# Measure the transient at 900 °C

After implantation, excess silicon interstitials speed up boron diffusion until their clusters dissolve. This isothermal model, with parameters close to those of boron in silicon, shows where to test that transient.

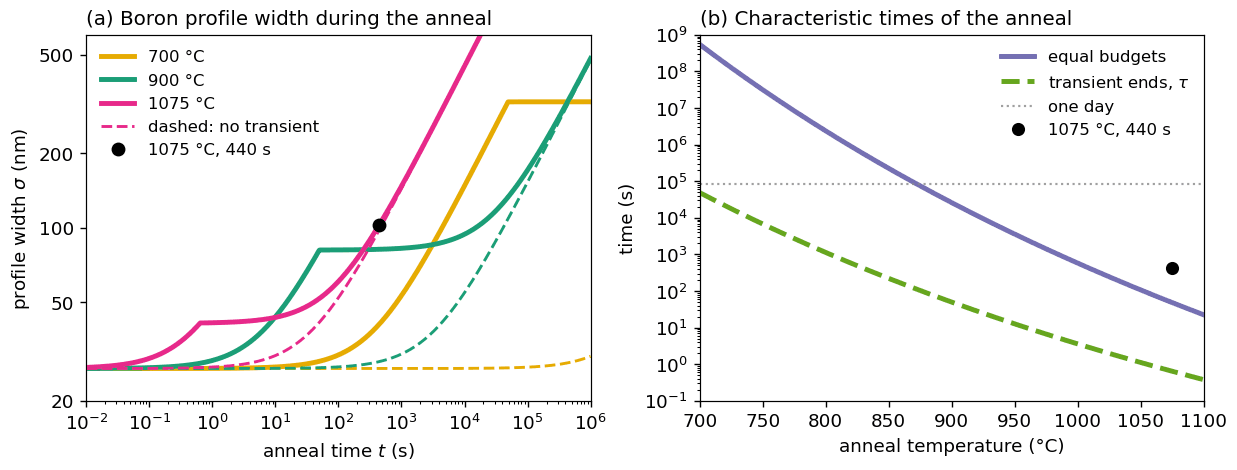

**Skip the black point.** Once the transient is over, its contribution to the diffusion budget (diffusivity × time) is fixed, while the equilibrium part grows with time. The two are equal on the blue line in (b). The point lies nearly a decade above it, so the transient adds only about a tenth to the equilibrium budget.

**Work between the lines.** At 900 °C the window between green and blue spans almost three decades. Anneal identical samples for 10, 100 and 1000 s, and measure the boron profiles.

- **100 and 1000 s:** both should land on the teal shelf in (a). Read its height and compare it with the teal dashed curve: equilibrium diffusion is negligible at 100 s and still minor at 1000 s.
- **10 s:** this catches the rise, which tests the interstitial supersaturation. The shelf cannot: in the model, a higher supersaturation speeds up diffusion but shortens the transient by the same factor.

Keep heating and cooling much shorter than the time at the teal kink. At 1075 °C the magenta kink leaves less than a second.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
